\section*{Logarithmic drift of the threshold voltage}

\subsection*{System, conventions and result}

A partially reset multilevel cell contains an amorphous plug of thickness $u$ in series with crystalline material. The plug carries a uniform field $F=V/u$, where $V\ge 0$ is the magnitude of the voltage across the plug. The elementary charge $q$ is positive, $k$ is the Boltzmann constant, and $T$ is the absolute temperature. The age $t$ runs from the end of the reset pulse. The current passes between traps of spacing $s$, and $u$ and $s$ stay fixed during drift.

The plug has the low-field resistance $R(t)=\lim_{V\to 0}V/I$. Its drift exponent is
\begin{equation}
\nu=\frac{d\ln R}{d\ln t},
\label{eq:nu}
\end{equation}
which is taken as positive and constant between the ages $t_0$ and $t$. Hence $R(t)=R(t_0)(t/t_0)^{\nu}$.

The threshold voltage $V_{\mathrm{th}}(t)$ is the plug voltage at which a sweep performed at age $t$ brings the current to a fixed switching value $I_{\mathrm{th}}$. The sweep is short enough that the amorphous state does not change before this current is reached. In high-field Poole conduction, $I\propto\exp[-E_a/kT+qVs/(2kTu)]$, where $E_a$ is the activation energy at zero field. The voltage that raises this current by a factor $e$ is
\begin{equation}
V_1=\frac{2kTu}{qs}.
\label{eq:V1}
\end{equation}
The result to be derived is
\begin{equation}
V_{\mathrm{th}}(t)-V_{\mathrm{th}}(t_0)=\frac{2kTu}{qs}\,\nu\ln\frac{t}{t_0}=V_1\,\nu\ln\frac{t}{t_0}.
\label{eq:result}
\end{equation}
It holds in the high-field limit $V_{\mathrm{th}}(t_0)/V_1\to\infty$. Both derivations also give the correction at a finite ratio.

\subsection*{Route A: elimination between two points of one current law}

The first route takes the current--voltage law and the power-law drift of the resistance as premises, and eliminates the state of the glass between them. The Poole law that covers both low and high fields is
\begin{equation}
I(V,t)=G(t)\,V_1\sinh\frac{V}{V_1}.
\label{eq:compact}
\end{equation}
All dependence on age sits in the factor $G(t)$, while $V_1$ is constant. Since $\sinh z/z\to 1$ for $z\to 0$, the low-field limit of Eq.~\eqref{eq:compact} is $I=GV$. Therefore
\begin{equation}
G(t)=\frac{1}{R(t)}=G(t_0)\left(\frac{t}{t_0}\right)^{-\nu}.
\label{eq:G}
\end{equation}
For the activated form $G\propto\exp(-E_a/kT)$, Eq.~\eqref{eq:compact} becomes the stated high-field law when $V\gg V_1$, because $\sinh z=\tfrac12 e^{z}(1-e^{-2z})$.

Let $x=V_{\mathrm{th}}(t)/V_1$ and $x_0=V_{\mathrm{th}}(t_0)/V_1$. Switching at the same current at both ages requires
\begin{equation}
G(t)\sinh x=G(t_0)\sinh x_0 .
\label{eq:fixedI}
\end{equation}
Insertion of Eq.~\eqref{eq:G} gives
\begin{equation}
\sinh x=\left(\frac{t}{t_0}\right)^{\nu}\sinh x_0,
\label{eq:sinhlaw}
\end{equation}
and hence the threshold at any field,
\begin{equation}
V_{\mathrm{th}}(t)=V_1\,\mathrm{arsinh}\!\left[\left(\frac{t}{t_0}\right)^{\nu}\sinh\frac{V_{\mathrm{th}}(t_0)}{V_1}\right].
\label{eq:full}
\end{equation}

To isolate the logarithm, write $\ln\sinh x=x-\ln 2+\ln(1-e^{-2x})$ and take the logarithm of Eq.~\eqref{eq:sinhlaw}. The terms $\ln 2$ cancel, which leaves
\begin{equation}
x-x_0=\nu\ln\frac{t}{t_0}-\delta,\qquad
\delta=\ln\frac{1-e^{-2x}}{1-e^{-2x_0}} .
\label{eq:delta}
\end{equation}
For $t>t_0$, Eq.~\eqref{eq:sinhlaw} gives $x>x_0$, so $\delta$ is positive. Since $1-e^{-2x}<1$, it is also bounded from above:
\begin{equation}
0<\delta<-\ln\left(1-e^{-2x_0}\right).
\label{eq:bound}
\end{equation}
The upper bound does not depend on $t$ and tends to zero for $x_0\to\infty$. In that limit, multiplication of Eq.~\eqref{eq:delta} by $V_1$ gives Eq.~\eqref{eq:result}.

The elimination does not separate a drift of $E_a$ from a drift of the prefactor of the current. Any change of state that multiplies the whole current--voltage curve by one factor gives the same threshold shift for the same $\nu$.

\subsection*{Route B: hopping over barriers that relax with time}

The second route starts from rates. It derives the current from a master equation and the growth of $E_a$ from relaxation kinetics, and then follows the threshold by a differential equation in $\ln t$.

\paragraph{Current.}
Traps lie in parallel rows along the field. Within a row, neighbouring traps are separated by $s$, and the saddle of the potential lies midway between them, at height $E_a$ above the traps in zero field. Over the half spacing $s/2$ the field lowers the saddle by $qFs/2$ for a forward hop and raises it by the same amount for a backward hop. With an attempt rate $\Gamma$, the hopping rates are
\begin{equation}
a=\Gamma e^{-(E_a-qFs/2)/kT},\qquad
b=\Gamma e^{-(E_a+qFs/2)/kT}.
\label{eq:rates}
\end{equation}
Their ratio $a/b=e^{qFs/kT}$ satisfies detailed balance for the energy drop $qFs$ between neighbours. The forward barrier $E_a-qFs/2$ is taken as positive.

Let $p_j$ be the small occupation probability of trap $j$, so that carriers hop independently. With time $t'$ during a sweep, the master equation is
\begin{equation}
\frac{dp_j}{dt'}=a\,p_{j-1}+b\,p_{j+1}-(a+b)\,p_j .
\label{eq:master}
\end{equation}
For $a\neq b$ its stationary solutions are $p_j=A+B(a/b)^j$, as insertion shows. The contacts hold the first trap, $j=0$, and the last trap, $j=M=u/s$, at the same occupation $p$. Equal end values require $B[(a/b)^M-1]=0$, hence $B=0$ and $p_j=p$ throughout the row. Each link then carries the net particle rate $p(a-b)$. For $N$ parallel rows,
\begin{equation}
I=qNp(a-b)=2qNp\Gamma\,e^{-E_a/kT}\sinh\frac{qVs}{2kTu}.
\label{eq:hopcurrent}
\end{equation}
The quantities $N$, $p$ and $\Gamma$ are independent of age and voltage. At low field, Eq.~\eqref{eq:hopcurrent} gives $R\propto e^{E_a/kT}$, so that Eq.~\eqref{eq:nu} becomes
\begin{equation}
\nu=\frac{1}{kT}\frac{dE_a}{d\ln t}.
\label{eq:nuEa}
\end{equation}

\paragraph{Relaxation.}
The amorphous network contains groups of defects that relax irreversibly over barriers $W$. The spectrum of these barriers is flat between $W_1$ and $W_2$. A group at $W$ relaxes at the rate $\omega e^{-W/kT}$, so the fraction relaxed at age $t$ is $1-\exp(-\omega t e^{-W/kT})$. Complete relaxation of the interval $dW$ raises $E_a$ by $\eta\,dW$, with a dimensionless constant $\eta>0$. Thus
\begin{equation}
E_a(t)=E_a(0)+\eta\int_{W_1}^{W_2}\left[1-\exp\left(-\omega t e^{-W/kT}\right)\right]dW .
\label{eq:Ea}
\end{equation}
Define $y=\omega t e^{-W/kT}$, for which $\partial y/\partial\ln t=y$ and $dW=-kT\,dy/y$ at fixed $t$. Differentiation of Eq.~\eqref{eq:Ea} then gives
\begin{equation}
\frac{dE_a}{d\ln t}=\eta\int_{W_1}^{W_2}y\,e^{-y}\,dW
=\eta kT\int_{y_2}^{y_1}e^{-y}\,dy
=\eta kT\left(e^{-y_2}-e^{-y_1}\right),
\label{eq:slopeEa}
\end{equation}
where $y_i=\omega t e^{-W_i/kT}$. The lowest barriers have relaxed when $y_1\gg 1$, and the highest have not when $y_2\ll 1$. In this window the bracket tends to 1, and Eqs.~\eqref{eq:nuEa} and \eqref{eq:slopeEa} yield
\begin{equation}
\nu=\eta,\qquad E_a(t)-E_a(t_0)=\nu kT\ln\frac{t}{t_0}.
\label{eq:Ealog}
\end{equation}

\paragraph{Threshold.}
Along a contour of fixed current, the differential of the logarithm of Eq.~\eqref{eq:hopcurrent} vanishes. With $x=V_{\mathrm{th}}/V_1$,
\begin{equation}
-\frac{dE_a}{kT}+\coth x\,dx=0 .
\label{eq:contour}
\end{equation}
Division by $d\ln t$ and use of Eq.~\eqref{eq:nuEa} give the local slope
\begin{equation}
\frac{dV_{\mathrm{th}}}{d\ln t}=V_1\,\nu\tanh\frac{V_{\mathrm{th}}}{V_1}.
\label{eq:flow}
\end{equation}
The slope is positive, so $V_{\mathrm{th}}$ rises with age and $\tanh x_0\le\tanh x<1$. Integration from $t_0$ to $t>t_0$ encloses the shift:
\begin{equation}
V_1\nu\tanh x_0\,\ln\frac{t}{t_0}<V_{\mathrm{th}}(t)-V_{\mathrm{th}}(t_0)<V_1\nu\ln\frac{t}{t_0}.
\label{eq:sandwich}
\end{equation}
For $x_0\to\infty$ at fixed $t/t_0$ the two limits coincide, and Eq.~\eqref{eq:result} follows.

In this limit backward hops drop out, and a fixed current means a fixed forward rate $a$. The forward barrier at threshold therefore stays constant: the added voltage lowers the saddle by exactly the energy that relaxation has added, $q s\,\Delta V_{\mathrm{th}}/(2u)=\Delta E_a$.

\paragraph{Ageing and sweeping at different temperatures.}
Let the cell age at $T_a$ and be swept at $T$, with $E_a$ depending on temperature through the relaxation alone and with no relaxation during the temperature change or the sweep. In the relaxation window $\Delta E_a=\eta kT_a\ln(t/t_0)$. The exponent seen in low-field sweeps at $T$ is then $\nu=\eta T_a/T$. The high-field threshold shift is $2u\,\Delta E_a/(qs)$, which again equals Eq.~\eqref{eq:result} when both $T$ and $\nu$ refer to the sweeps.

\subsection*{Consequences for a partially reset cell}

The crystalline material adds a resistance $R_s$, taken as constant in age and voltage. The threshold voltage at the cell terminals is $V_{\mathrm{th}}+I_{\mathrm{th}}R_s$. Its second term is the same at both ages, so the terminal shift equals the plug shift. The low-field resistance of the cell is $R+R_s$, and its apparent exponent is
\begin{equation}
\nu_{\mathrm{cell}}=\frac{d\ln(R+R_s)}{d\ln t}=\frac{\nu}{1+R_s/R}.
\label{eq:nucell}
\end{equation}
The exponent that enters Eq.~\eqref{eq:result} is that of the plug, $\nu=\nu_{\mathrm{cell}}(1+R_s/R)$.

Two levels with plug thicknesses $u_a<u_b$ and equal $s$, $T$ and $\nu$ drift by different amounts. In the high-field limit their separation grows by $2kT(u_b-u_a)\nu\ln(t/t_0)/(qs)$.

\paragraph{Numerical model.}
The plug is 10 nm thick and is held at 300 K. The trap spacing is assumed to be 2 nm, the plug exponent is assumed to be 0.1, and the plug threshold at $t_0=$ 1 s is assumed to be 0.8 V. All values below belong to this model. Equation~\eqref{eq:V1} gives $V_1=$ 259 mV, and $x_0=$ 3.09. The logarithmic shift per decade of time is 59.5 mV.

\begin{center}
\begin{tabular}{lcc}
\hline
Age (s) & Shift from Eq.~\eqref{eq:result} (mV) & Shift from Eq.~\eqref{eq:full} (mV)\\
\hline
100 & 119.05 & 118.73\\
10⁴ & 238.11 & 237.66\\
10⁶ & 357.16 & 356.66\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:bound}, the two columns differ by less than 0.531 mV at every later age. The logarithmic law reaches a shift of 0.2 V at an age of 2290 s, from $t=t_0\exp[\Delta V/(V_1\nu)]$.

The logarithmic law, Eq.~\eqref{eq:result}, is compared with the full shift from Eq.~\eqref{eq:full} for three initial thresholds, with $V_1=$ 259 mV, $\nu=$ 0.1 and $t_0=$ 1 s held fixed. For the model's threshold of 0.8 V the two curves practically coincide. For the two lower initial thresholds the shift stays below the logarithmic law, and its slope increases with age, as Eq.~\eqref{eq:flow} requires.

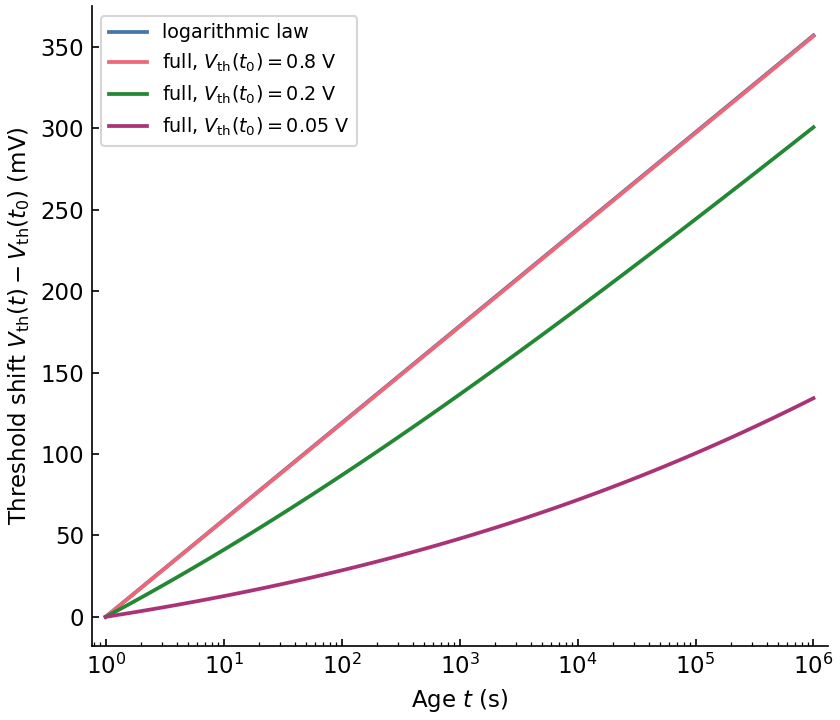

With an assumed plug resistance of 10⁶ ohm at $t_0$, Eq.~\eqref{eq:compact} sets the switching current to 2.85 × 10⁻⁶ A. An assumed series resistance of 10⁴ ohm then adds 28.5 mV to the terminal threshold at each age. The apparent exponent at $t_0$ is 0.09901.

For the kinetics of route B, the assumed attempt rate is $\omega=$ 10¹³ s$^{-1}$, and the assumed spectrum extends from 0.5 eV to 1.5 eV. At the first age $y_1=$ 3.98 × 10⁴, and at the last age in the table $y_2=$ 6.33 × 10⁻⁷, so the whole interval lies within the relaxation window. Over this interval $E_a$ rises by 35.7 meV. With an assumed $E_a(t_0)$ of 0.3 eV, the forward barrier at threshold is 0.220 eV, which is positive as route B requires.

\subsection*{What each route assumes}

Both routes assume a uniform field, constant $u$ and $s$, a fixed switching current and an amorphous state that is frozen during a sweep. Both use the high-field limit to reach the pure logarithm.

Route A further assumes:
\begin{itemize}
\item the hyperbolic-sine current law, Eq.~\eqref{eq:compact}, from low field up to the threshold;
\item one age-dependent factor $G(t)$ that multiplies the entire curve;
\item a power law for the low-field resistance between $t_0$ and $t$.
\end{itemize}
It needs neither a microscopic origin of the drift nor a separate value of $E_a$.

Route B further assumes:
\begin{itemize}
\item independent carriers on regular rows, with saddles midway between traps and equal occupations at the two contacts;
\item $N$, $p$ and $\Gamma$ independent of age and voltage, and a positive forward barrier;
\item irreversible first-order relaxation over a flat spectrum of barriers, with a rise of $E_a$ proportional to the relaxed width;
\item ages inside the window $y_2\ll 1\ll y_1$.
\end{itemize}
From these premises it derives the current law and the power-law drift that route A takes as given.